# False Bragg shift on a Yee grid: a two-cell mirror solved in closed form

A finite-difference time-domain (FDTD) model of an EUV mask replaces derivatives by differences. A wave of given frequency then acquires a numerical wavenumber $\tilde k$ that differs from the physical $k$, and a multilayer in the model reflects at a displaced wavelength. A mirror with two grid cells per period shows both effects in closed form. The same steps then give the shift for 1 nm cells at 13.5 nm.

## Premises and conventions

- The wave travels along the grid axis $z$, at normal incidence on the layers. Transverse differences vanish, so the Yee scheme reduces to one electric and one magnetic component.
- The cell size is $D$, the time step is $\Delta t$, and the Courant ratio is $S=c\,\Delta t/D$, with $0<S<1$. Here $S=$ 0.5.
- The layers are lossless and nonmagnetic. Their relative permittivity $\varepsilon_j$ at electric node $j$ does not depend on frequency and has mean one.
- Fields vary in time as $e^{-i\omega t}$. The vacuum wavenumber is $k=\omega/c$, and the quoted wavelength is $\lambda=2\pi/k$, set by the source frequency.
- The period of the multilayer is $\Lambda$. The Bragg wavelength is the common limit of the two stop-band edges as the permittivity contrast goes to zero.

In the continuum, weak modulation couples the waves $e^{\pm i\pi z/\Lambda}$. Both have $k=\pi/\Lambda$ at vanishing contrast, so the true first-order Bragg wavelength is $\lambda_B=2\Lambda$.

## From the update equations to one difference equation

With the magnetic field scaled by the vacuum impedance, the leapfrog updates are

$$H_{j+1/2}^{n+1/2}=H_{j+1/2}^{n-1/2}-S\,(E_{j+1}^{n}-E_j^{n}),$$

$$\varepsilon_j E_j^{n+1}=\varepsilon_j E_j^{n}-S\,(H_{j+1/2}^{n+1/2}-H_{j-1/2}^{n+1/2}).$$

Subtract the second equation at successive time steps and eliminate $H$ with the first:

$$\varepsilon_j\,(E_j^{n+1}-2E_j^n+E_j^{n-1})=S^2(E_{j+1}^n-2E_j^n+E_{j-1}^n).$$

For a harmonic field the time difference gives the factor $-4\sin^2(\omega\Delta t/2)$. Hence

$$2E_j-E_{j+1}-E_{j-1}=\varepsilon_j W E_j,\qquad W=\frac{4}{S^2}\sin^2\frac{\omega\Delta t}{2}.$$

The number $W$ carries the frequency. Since $\omega\Delta t=2\pi SD/\lambda$, each value of $W$ on the lowest frequency branch corresponds to the wavelength

$$\lambda(W)=\frac{\pi S D}{\arcsin(S\sqrt W/2)}.$$

In a uniform medium with $\varepsilon_j=1$, the wave $E_j=e^{i\tilde k jD}$ gives $W=4\sin^2(\tilde kD/2)$. The numerical dispersion relation is therefore

$$\sin\frac{\tilde kD}{2}=\frac1S\sin\frac{SkD}{2}.$$

The sine is concave between $0$ and $\pi/2$, so $\sin(Sx)>S\sin x$ there for $0<S<1$. For a propagating wave on this branch it follows that $\tilde k>k$: the grid wave is too short.

## The smallest mirror: two cells per period

Let the nodes alternate between

$$\varepsilon_0=1+\eta,\qquad \varepsilon_1=1-\eta,\qquad 0<\eta<1,$$

so that $\Lambda=2D$. A Bloch wave obeys $E_{j+2}=e^{2iqD}E_j$. The difference equation at the two nodes becomes

$$(2-\varepsilon_0W)E_0=(1+e^{-2iqD})E_1,$$

$$(2-\varepsilon_1W)E_1=(1+e^{2iqD})E_0.$$

A nonzero solution requires

$$(2-\varepsilon_0W)(2-\varepsilon_1W)=4\cos^2(qD).$$

The right side is nonnegative for real $q$. The left side is negative for

$$\frac{2}{1+\eta}<W<\frac{2}{1-\eta},$$

so no propagating Bloch wave exists in this interval. It is the stop band, and its edges lie at $q=\pi/\Lambda$, where the two nodes decouple. One edge mode lives on the high-permittivity nodes and the other on the low-permittivity nodes.

The edges hold at any contrast $0<\eta<1$, provided that $S^2<2(1-\eta)$ keeps the edge frequencies real. As $\eta\to0$ both tend to $W=2$. The numerical Bragg wavelength and its ratio to $\lambda_B=4D$ are

$$\lambda_{\rm num}=\frac{\pi SD}{\arcsin(S/\sqrt2)},\qquad
\frac{\lambda_{\rm num}}{\lambda_B}=\frac{\pi S}{4\arcsin(S/\sqrt2)}.$$

For a true Bragg wavelength of 13.5 nm, this mirror has cells of 3.38 nm. Its numerical Bragg wavelength is 14.67 nm, a lengthening of 8.67 %.

## The general statement

For another period, the weak-contrast Bragg condition is $\tilde k=\pi/\Lambda$. Write $\theta=\pi D/\Lambda$, which is the value of $kD$ at the true Bragg wavelength. The dispersion relation gives

$$\frac{\lambda_{\rm num}}{\lambda_B}=\frac{S\theta}{2\arcsin\!\left(S\sin(\theta/2)\right)}.$$

Setting $\theta=\pi/2$ recovers the two-cell result. To expand for fine cells, first expand the numerical value of $kD$ at the Bragg condition:

$$\frac2S\arcsin\!\left(S\sin\frac\theta2\right)=\theta-\frac{1-S^2}{24}\theta^3+\frac{(1-S^2)(1-9S^2)}{1920}\theta^5+\dots$$

Dividing $\theta$ by this series yields

$$\frac{\lambda_{\rm num}}{\lambda_B}-1=\frac{(1-S^2)\theta^2}{24}+\frac{(1-S^2)(7+17S^2)\theta^4}{5760}+\dots$$

At a fixed source wavelength, the dispersion relation instead gives

$$\frac{\tilde k}{k}-1=\frac{(1-S^2)(kD)^2}{24}+\frac{(1-S^2)(9-S^2)(kD)^4}{1920}+\dots$$

The two fractions share the leading term

$$\delta=\frac{(kD)^2(1-S^2)}{24}.$$

Their fourth-order terms differ by $2\delta^2$. The reason is the point of evaluation: the first fraction belongs to the displaced Bragg wavelength, where $k$ is smaller by the fraction $\delta$ and the quadratic error is smaller by the fraction $2\delta$.

The closed forms and their expansions compare as follows.

| Quantity | Two cells per period | Cells of the mask model |
|---|---:|---:|
| Cell size (nm) | 3.38 | 1 |
| $\theta$ | 1.57 | 0.465 |
| Leading fraction $\delta$ (%) | 7.71 | 0.677 |
| Bragg shift, two terms (%) | 8.60 | 0.684 |
| Bragg shift, closed form (%) | 8.67 | 0.684 |
| Excess of $\tilde k$ at 13.5 nm, closed form (%) | 11.0 | 0.693 |

For the 1 nm cells the weak-contrast Bragg wavelength moves from 13.5 nm to 13.592 nm. The shift is 0.0923 nm towards longer wavelengths.

## Does the shift matter within the stop band?

Take a model multilayer with the sampled profile

$$\varepsilon_j=1+\eta\cos(2\pi jD/\Lambda),$$

period $\Lambda=$ 6.75 nm and an assumed modulation $\eta=$ 0.02. Near the Bragg condition, keep two counterpropagating waves:

$$E_j=a\,e^{i\pi jD/\Lambda}+b\,e^{-i\pi jD/\Lambda}.$$

The cosine turns each wave into the other with weight $\eta/2$. Matching their coefficients gives

$$4\sin^2\frac\theta2\begin{pmatrix}a\\b\end{pmatrix}
=W\begin{pmatrix}1&\eta/2\\\eta/2&1\end{pmatrix}\begin{pmatrix}a\\b\end{pmatrix}.$$

The solutions $a=b$ and $a=-b$ have

$$W_\pm=\frac{4\sin^2(\theta/2)}{1\pm\eta/2}.$$

Inserted in $\lambda(W)$, these values place the stop-band edges at 13.524 nm and 13.660 nm. In the continuum limit $D\to0$, the same two-wave model has edges at $2\Lambda\sqrt{1\pm\eta/2}$, which are 13.432 nm and 13.567 nm.

The source wavelength of 13.5 nm lies inside the continuum stop band but below the short-wavelength edge of the numerical one. At this assumed modulation, the grid error takes the source out of the stop band.

Cell size $D$ is varied in the figure, which shows the two stop-band edges of the two-wave model for $\Lambda=$ 6.75 nm, $\eta=$ 0.02 and $S=$ 0.5. Both edges move to longer wavelengths as the cells grow, and the short-wavelength edge passes the source wavelength at $D=$ 0.86 nm.

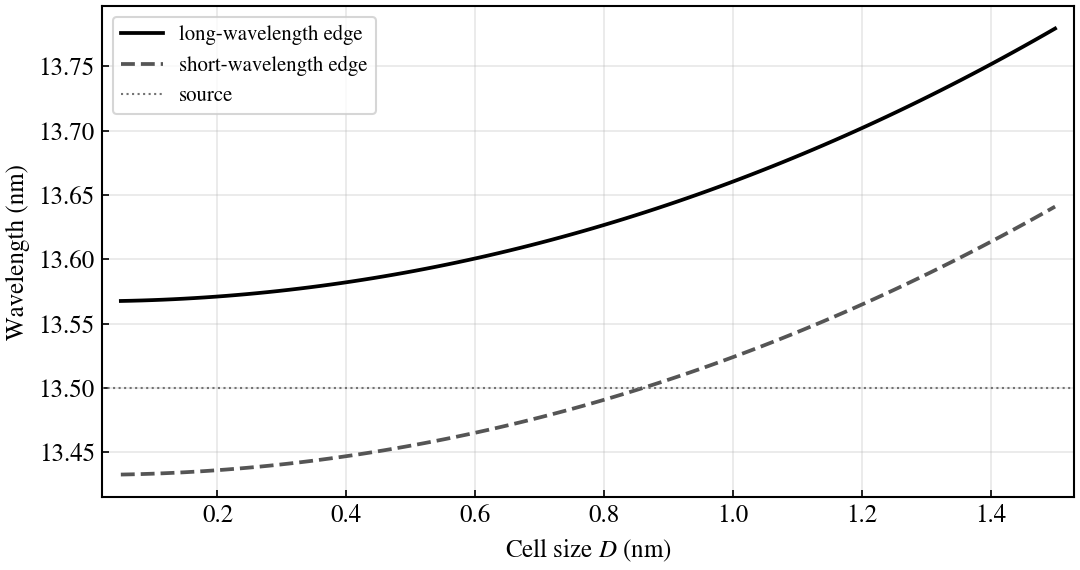

The two-wave step can be checked without dropping any wave. Four periods fit into 27 cells, and the Bragg waves repeat after that length. A periodic chain of this length therefore contains both edge modes. Diagonalising its full difference equation gives edges at 13.524 nm and 13.661 nm. The source wavelength lies below both.

## Two ways to compensate

**Move the source wavelength.** For a fixed multilayer, multiply the true Bragg wavelength by $\lambda_{\rm num}/\lambda_B$. The model source then sits at the numerical Bragg wavelength, 13.592 nm.

**Move the period.** For a fixed source wavelength, choose

$$\Lambda'=\frac{\pi}{\tilde k}.$$

At 13.5 nm this changes the model period from 6.750 nm to 6.704 nm. The sampled cosine profile accepts this period without a change of cell size.

The first correction uses the Bragg-shift fraction and the second uses the wavenumber fraction. They agree to order $D^2$ and differ at order $D^4$, as the expansions show. Both corrections align the weak-contrast Bragg condition at normal incidence.

## Choosing the cell size

If the leading relative shift may be at most $\tau$, solving $\delta\le\tau$ for $D$ gives

$$D\le\frac{\lambda_B}{2\pi}\sqrt{\frac{24\tau}{1-S^2}}.$$

**Problem.** Find the largest cell that keeps the leading Bragg shift at or below 0.1 % for $\lambda_B=$ 13.5 nm and $S=$ 0.5.

**Solution.** The bound gives $D=$ 0.384 nm. Inserting this cell in the closed form gives a shift of 0.1002 %. The small excess over the target comes from the positive fourth-order term.

## When the mean permittivity is not one

Let the mean permittivity be $n^2$, with $n>0$. The uniform-medium relation becomes

$$\sin\frac{\tilde kD}{2}=\frac nS\sin\frac{SkD}{2},$$

where $k$ is still the vacuum wavenumber. Expansion about $D=0$ gives

$$\frac{\tilde k}{nk}-1=\frac{(kD)^2(n^2-S^2)}{24}+\dots$$

The true weak-contrast Bragg wavelength is now $2n\Lambda$, and its leading fractional shift is the same expression. For $n=1$ it reduces to $\delta$. The shift is the difference between a spatial error, proportional to $n^2$, and a temporal error, proportional to $S^2$, which acts in the opposite direction.